Dear colleague,

The rule that parallel tempering runs best at a swap acceptance of 23 percent belongs to a reversible random walk on the temperature ladder. The simulation you plan for your Pt$_{55}$ clusters offers swaps to the even and the odd pairs in strict alternation, and for that schedule the same criterion gives 39 percent. I begin with an attempt that is \textbf{wrong}, because it carries the rule over to your schedule. Then I show how it betrays itself, which line fails, how to mend it and what it costs.

\paragraph{Premises.}
The ladder has $n$ gaps and $n+1$ rungs, with temperatures $T_0<\dots<T_n$ and $\beta_i=1/kT_i$, where $k$ is Boltzmann's constant. A sweep consists of one segment of thermostatted dynamics, of fixed length, for every replica, followed by one round of swap attempts. Even rounds offer swaps to the pairs $(0,1),(2,3),\dots$ and odd rounds to $(1,2),(3,4),\dots$; an end rung without a partner sits the round out. A walker is a configuration followed through its swaps. Momenta are rescaled to the new temperature at a swap, so the Metropolis probability contains the potential energies $U_i$ alone:
\begin{equation}
P=\min\left(1,e^{X}\right),\qquad X=\Delta\beta\,(U_i-U_{i+1}),\qquad \Delta\beta=\beta_i-\beta_{i+1}.
\end{equation}

I assume three things. Each segment draws the energy of a replica afresh from the canonical distribution of its rung, independently of the past. The configurational heat capacity $C=d\langle U\rangle/dT$ is constant. Finally, the energies on two neighbouring rungs are Gaussian with a common variance $\sigma^2=kT^2C$, the step between them being treated to first order. Since $d\langle U\rangle/d\beta=-\sigma^2$, their means then differ by $\sigma^2\Delta\beta$. Define the reduced step
\begin{equation}
y=\frac{\Delta\beta\,\sigma}{2}=\frac12\sqrt{\frac{C}{k}}\,\ln\frac{T_{i+1}}{T_i}.
\end{equation}
The variable $X$ is Gaussian with mean $-4y^2$ and variance $8y^2$. Its density obeys $e^Xp(X)=p(-X)$, so negative $X$ contributes as much to the mean of $P$ as positive $X$ does. The acceptance $a$ and the rejection probability $r$ are therefore
\begin{equation}\label{eq:acc}
a=2\int_0^\infty p(X)\,dX=\operatorname{erfc}y,\qquad r=1-a=\operatorname{erf}y .
\end{equation}
I take the ladder geometric, so that all gaps share the same step,
\begin{equation}\label{eq:length}
y=\frac{\Lambda}{2n},\qquad \Lambda=\sqrt{\frac{C}{k}}\,\ln\frac{T_n}{T_0}.
\end{equation}

Let $\tau$ be the mean number of sweeps in which a walker makes a round trip from the bottom rung to the top and back. All walkers together complete $J=(n+1)/\tau$ round trips per sweep. A sweep costs $n+1$ segments, so one round trip costs $\tau$ segments. By the optimal ladder I mean the one with the smallest $\tau$ between fixed end temperatures.

For Pt$_{55}$ I assume a configurational heat capacity of $0.5\,k$ per mode, the value that equipartition gives to each of $3N-6$ classical harmonic modes. With $N=55$ atoms this is $C/k=(3N-6)/2=79.5$. With $T_0=200$~K and $T_n=900$~K this gives $\Lambda=13.4$. All cluster numbers below belong to this model, and none is a measured property of platinum.

\paragraph{The wrong attempt.}
Let $\xi_m$ be the displacement of a walker, in rungs, during sweep $m$, far from the ends of the ladder. Averaged over the parity of the starting round, the walker is offered the pair above it as often as the pair below. Hence $\xi_m=+1$ and $\xi_m=-1$ each have probability $a/2$, which gives $\langle\xi_m\rangle=0$ and $\langle\xi_m^2\rangle=a$. Treating the motion as a random walk, I add the variances of $K$ sweeps:
\begin{equation}\label{eq:fault}
\Big\langle\Big(\sum_{m=1}^K\xi_m\Big)^2\Big\rangle=\sum_{m=1}^K\langle\xi_m^2\rangle=aK\qquad\text{(wrong)}.
\end{equation}
The diffusivity $D$ is defined by a mean square displacement $2DK$ at large $K$, so this random walk has $D_{\rm rw}=a/2$.

The same picture gives the round trip. The mean time $w_i$ to get from rung $i$ to rung $i+1$ for the first time is $w_0=2/a$ at the bottom, and above it
\begin{equation}
w_i=1+\frac a2\,(w_{i-1}+w_i)+(1-a)\,w_i .
\end{equation}
Thus $w_i=w_{i-1}+2/a=2(i+1)/a$. Summing over $i=0,\dots,n-1$ and doubling for the way back,
\begin{equation}\label{eq:taurw}
\tau_{\rm rw}=\frac{2n(n+1)}{a}\qquad\text{(wrong for your schedule)}.
\end{equation}
For a long ladder, meaning large $n$ at fixed $y$, the leading term is $n^2/D_{\rm rw}=\Lambda^2/(4y^2D_{\rm rw})$. The best step therefore maximises $y^2\operatorname{erfc}y$, which at given $\sigma$ is proportional to $\Delta\beta^2\operatorname{erfc}(\Delta\beta\,\sigma/2)$. Setting the derivative to zero gives
\begin{equation}\label{eq:rootrw}
\sqrt\pi\,\operatorname{erfc}y=y\,e^{-y^2}.
\end{equation}
There is a single positive root, because
\begin{equation}\label{eq:mono}
e^{y^2}\operatorname{erfc}y=\frac{2}{\sqrt\pi}\int_0^\infty e^{-z^2-2yz}\,dz
\end{equation}
decreases with $y$. The root is $y=0.842$, and the wrong answer reads
\begin{equation}\label{eq:wrong}
\Delta\beta\,\sigma=1.68,\qquad a=0.234,\qquad \ln\frac{T_{i+1}}{T_i}=1.68\,/\sqrt{C/k}\qquad\text{(wrong)}.
\end{equation}
For the cluster, Eq.~\eqref{eq:length} then asks for $n=7.96$. Rounding to 8 gaps, the attempt recommends 9 rungs, with acceptance 0.236, and predicts a round trip of 610 sweeps.

\paragraph{The symptom.}
Set all the temperatures equal, so that $X=0$ and every swap is accepted. A walker that has just crossed the pair $(i,i+1)$ upwards is next offered $(i+1,i+2)$, and crosses that too. It climbs the ladder in $n$ sweeps, sits out one round, descends in $n$ sweeps and sits out another. Its round trip takes $2(n+1)$ sweeps, whereas Eq.~\eqref{eq:taurw} at $a=1$ gives $2n(n+1)$. With 9 rungs you would count 18 sweeps against a prediction of 144. A transit time proportional to the distance is the mark of ballistic motion, which the attempt has no means of producing.

The fault also shows in the swap log of the real ladder. Count how often an accepted swap is undone in the very next sweep. The random walk predicts a fraction $a/2$, or 11.8 percent on the 9-rung ladder. Your log will contain no such event, because a pair that has just been offered a swap is not offered one in the following round.

\paragraph{The faulty line.}
The error is in Eq.~\eqref{eq:fault}. The square of the sum is
\begin{equation}\label{eq:full}
\Big\langle\Big(\sum_{m=1}^K\xi_m\Big)^2\Big\rangle=aK+2\sum_{\ell=1}^{K-1}(K-\ell)\,\langle\xi_m\xi_{m+\ell}\rangle ,
\end{equation}
and I dropped the cross terms. Equal probabilities for up and down in each single sweep do not make successive sweeps independent. If a fair coin chose between an even and an odd round at every sweep, they would be independent, the walk would be reversible, and Eqs.~\eqref{eq:fault}--\eqref{eq:wrong} would stand. Under alternation the schedule itself remembers which way the walker was going, even though the energies are drawn afresh. The recursion for $w_i$ inherits the slip, since it takes the rung to be the whole state of the walker. The acceptance in Eq.~\eqref{eq:acc} is unaffected.

\paragraph{The mended derivation.}
Give the walker a direction: $s_m=+1$ if sweep $m$ offers it the pair above, and $s_m=-1$ if it offers the pair below. Let $b_m=1$ for an accepted swap and $b_m=0$ for a rejected one. By the first premise the $b_m$ are independent, with mean $a$. After an acceptance the walker is offered the next pair in the same direction. After a rejection it stays on its rung and is offered the pair on the other side. Hence
\begin{equation}
\xi_m=s_mb_m,\qquad s_{m+1}=(2b_m-1)\,s_m .
\end{equation}
The product $\xi_m\xi_{m+\ell}$ consists of the factor $b_m(2b_m-1)=b_m$, then $\ell-1$ factors of the form $2b-1$ from the sweeps in between, and finally $b_{m+\ell}$. These are independent, so
\begin{equation}
\langle\xi_m\xi_{m+\ell}\rangle=a^2(2a-1)^{\ell-1},\qquad \ell\ge1 .
\end{equation}
For $0<a<1$ the geometric series converges, and Eq.~\eqref{eq:full} at large $K$ gives
\begin{equation}\label{eq:D}
D=\frac a2+\frac{a^2}{2(1-a)}=\frac{a}{2r}.
\end{equation}
The attempt lost a factor $1/r$. This factor grows as the step shrinks, so it moves the optimum as well as changing the speed.

The finite ladder can be solved with the same two directions. A walker in state $(0,-)$ or $(n,+)$ has no partner, and it reverses direction after one idle sweep. Let $u_i$ be the mean time from $(i,+)$ to the first arrival at $(i+1,+)$, and $v_i$ the mean time from $(i,-)$ to the first arrival at $(i,+)$. Separating the two outcomes of the first sweep,
\begin{equation}
u_i=1+r\,(v_i+u_i),\qquad v_{i+1}=1+a\,(v_i+u_i),\qquad v_0=1 .
\end{equation}
The first relation gives $au_i=1+rv_i$. Inserted in the second, it gives $v_{i+1}=v_i+2$, so that
\begin{equation}
v_i=2i+1,\qquad u_i=\frac{1+r(2i+1)}{a},\qquad \sum_{i=0}^{n-1}u_i=\frac{n+rn^2}{a}.
\end{equation}
A round trip consists of this climb, an idle sweep, the mirror-image descent and another idle sweep:
\begin{equation}\label{eq:tau}
\tau=2\left(1+\frac{n+rn^2}{a}\right)=2(n+1)\left(1+\frac{nr}{a}\right).
\end{equation}
At $a=1$ this is the $2(n+1)$ that we counted by hand. For a long ladder its leading term is $n^2/D$, with the $D$ of Eq.~\eqref{eq:D}.

The quantity to maximise on a long ladder is thus $y^2\operatorname{erfc}y/\operatorname{erf}y$. Its logarithmic derivative is $2[1-g(y)]/y$, where
\begin{equation}
g(y)=\frac{y\,e^{-y^2}}{\sqrt\pi\,\operatorname{erf}y\,\operatorname{erfc}y}.
\end{equation}
The factor $y/\operatorname{erf}y$ increases because $\operatorname{erf}y$ is concave for $y>0$, and $e^{-y^2}/\operatorname{erfc}y$ increases by Eq.~\eqref{eq:mono}. So $g$ rises monotonically and without bound from its limit $1/2$ at $y=0$, and there is a single maximum, at $g=1$:
\begin{equation}
\sqrt\pi\,\operatorname{erf}y\,\operatorname{erfc}y=y\,e^{-y^2}.
\end{equation}
This differs from Eq.~\eqref{eq:rootrw} by the factor $\operatorname{erf}y$. Its root is $y=0.611$, and the mended answer, for a long ladder under the three premises, is
\begin{equation}\label{eq:right}
\Delta\beta\,\sigma=1.22,\qquad a=0.387,\qquad \ln\frac{T_{i+1}}{T_i}=1.22\,/\sqrt{C/k}.
\end{equation}

\paragraph{The size of the error for Pt$_{55}$.}
The attempt makes the logarithmic temperature step 38 percent too wide. For the model cluster it gives a ratio of neighbouring temperatures of 1.208, where Eq.~\eqref{eq:right} gives 1.147. The mended step asks for $n=11.0$, that is, 11 gaps and 12 rungs in place of 9 rungs. The finite-ladder formula~\eqref{eq:tau} supports this choice: $\tau$ is 439.3 sweeps for 11 gaps, and rises to 443.4 for 10 gaps and to 440.6 for 12.

Subtracting Eq.~\eqref{eq:tau} from Eq.~\eqref{eq:taurw} gives the error in the predicted round trip, which does not depend on the acceptance:
\begin{equation}
\tau_{\rm rw}-\tau=2(n^2-1).
\end{equation}
The table compares the two predictions for four ladders between the same end temperatures. Times are in sweeps, $J_{\rm rw}=(n+1)/\tau_{\rm rw}$, and the last two columns count round trips per thousand sweeps.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
rungs & $a$ & $\tau_{\rm rw}$ (wrong) & $\tau$ & $10^3J_{\rm rw}$ (wrong) & $10^3J$\\
\hline
9 & 0.236 & 610.5 & 484.5 & 14.7 & 18.6\\
12 & 0.389 & 679.3 & 439.3 & 17.7 & 27.3\\
17 & 0.553 & 983.0 & 473.0 & 17.3 & 35.9\\
33 & 0.767 & 2753.7 & 707.7 & 12.0 & 46.6\\
\hline
\end{tabular}
\end{center}

On its own 9-rung ladder the attempt overestimates the round-trip time by 26 percent, and on the 33-rung ladder by a factor of 3.9. It also ranks the first two ladders in the wrong order. It says that going from 9 to 12 rungs raises the cost of a round trip by 11 percent, when the cost falls by 9.3 percent. Put the other way, following the wrong advice costs you 10 percent more segments per round trip than you need; in the long-ladder limit the excess is 9.2 percent. The penalty in computing effort is thus smaller than the error in the step.

How much does a round trip cost you if the ladder has too few or too many rungs? The figure shows $\tau_{\rm rw}$ and $\tau$ against the number of gaps $n$, treated as continuous, for the model cluster with $\Lambda=13.4$ between fixed end temperatures of 200 K and 900 K. The curves nearly coincide on sparse ladders, where almost every swap is rejected and both times rise steeply, but $\tau_{\rm rw}$ turns upwards beyond 8 gaps, whereas $\tau$ falls to a shallow minimum near 11 gaps and then grows much more slowly.

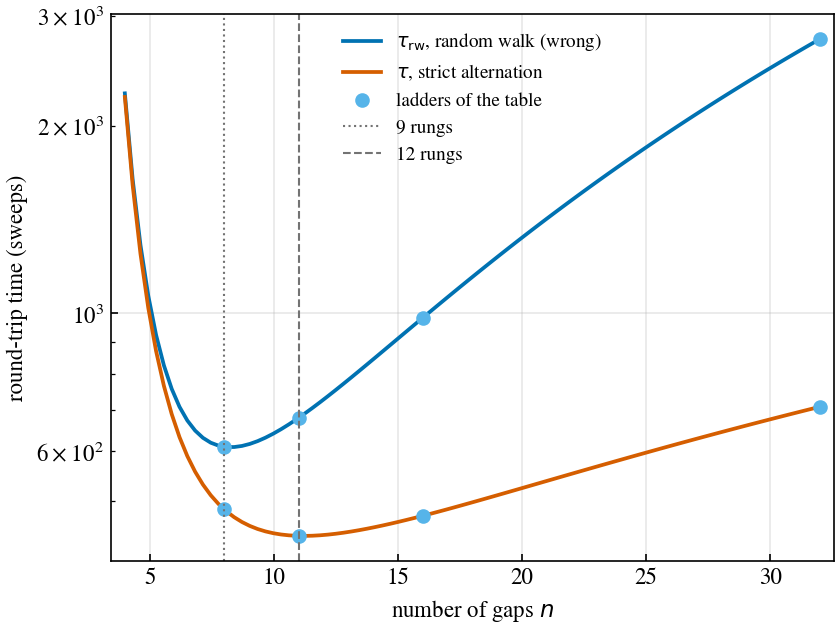

If every rung has its own processor and you care about elapsed time, the figure of merit is $J$. The 12-rung ladder then delivers 47 percent more round trips per sweep than the 9-rung ladder, for one third more processors. For many rungs the attempt even gets the trend wrong, since $J_{\rm rw}=a/2n$ tends to zero as $n\to\infty$. Equation~\eqref{eq:tau} gives instead
\begin{equation}
J=\frac{1}{2+2nr/a},\qquad \frac{nr}{a}=\frac{\Lambda}{2}\,\frac{\operatorname{erf}y}{y\operatorname{erfc}y}.
\end{equation}
The logarithmic derivative of the last fraction with respect to $y$ is $[2g(y)-1]/y$, which is positive, and the fraction tends to $2/\sqrt\pi$ as $y\to0$. Every added rung therefore raises $J$, towards the limit
\begin{equation}
J_\infty=\frac{1}{2+2\Lambda/\sqrt\pi},
\end{equation}
which is 58.4 round trips per thousand sweeps for the model cluster. The 9 rungs of the wrong attempt reach 32 percent of this limit, and the 12 rungs of the mended ladder reach 47 percent.